# Order three wells by electron lifetime

An electron meets two equal barriers, 0.25 eV high, with a 4.7 nm well between them. The masses and barrier height are close to those of GaAs and AlGaAs. The figure comes from a one-dimensional, one-electron calculation of the transmission probability $T$.

Three structures differ only in the width $d$ of each barrier:

- **A:** $d = 2.0$ nm
- **B:** $d = 2.6$ nm
- **C:** $d = 1.4$ nm

Draw a vertical line through the figure for each one. Order them by how long an electron stays in the well before leaking out, shortest first. Then estimate that time for B.

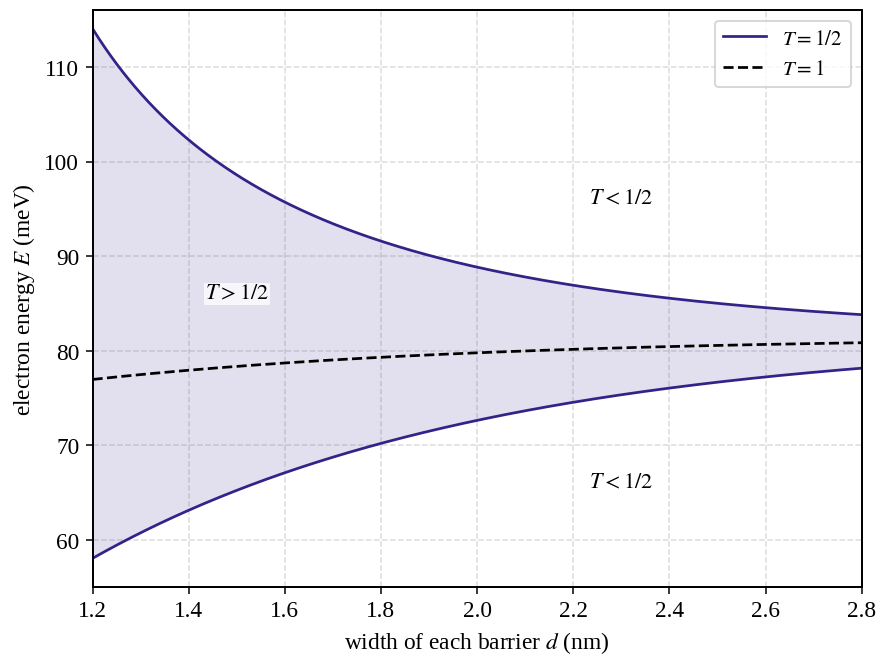

**Order:** C, A, B.

**Reasoning.** Moving up one of your lines means scanning the energy at fixed $d$. The line enters the shaded band where $T$ rises through 1/2, meets the dashed curve at $T = 1$, and leaves where $T$ falls through 1/2 again. The band's height is therefore the full width at half maximum, $\Gamma$, of the transmission peak. A state that leaks out quickly has a poorly defined energy, so its lifetime is

$$\tau \approx \frac{\hbar}{\Gamma}, \qquad \hbar = 658\ \text{meV fs}.$$

For A, the edges lie near 89 and 73 meV, so $\Gamma \approx 16$ meV and $\tau \approx 41$ fs. Now read the two edges for B and repeat the division. You should find a lifetime a little over twice as long.

The dashed curve adds something less expected: thicker barriers hold the electron longer, yet the peak still reaches $T = 1$. Because the barriers are equal, the wave leaking back out of the well can cancel the wave reflected at the entrance completely.

**How far to trust each estimate.** The formula belongs to a narrow, symmetric peak. Compare the distances from the dashed curve to the two edges. For B they are nearly equal. For C the upper one is clearly larger, partly because barriers leak more at higher energy, so C's lifetime is only a rough figure.

Time and hardware: the run behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
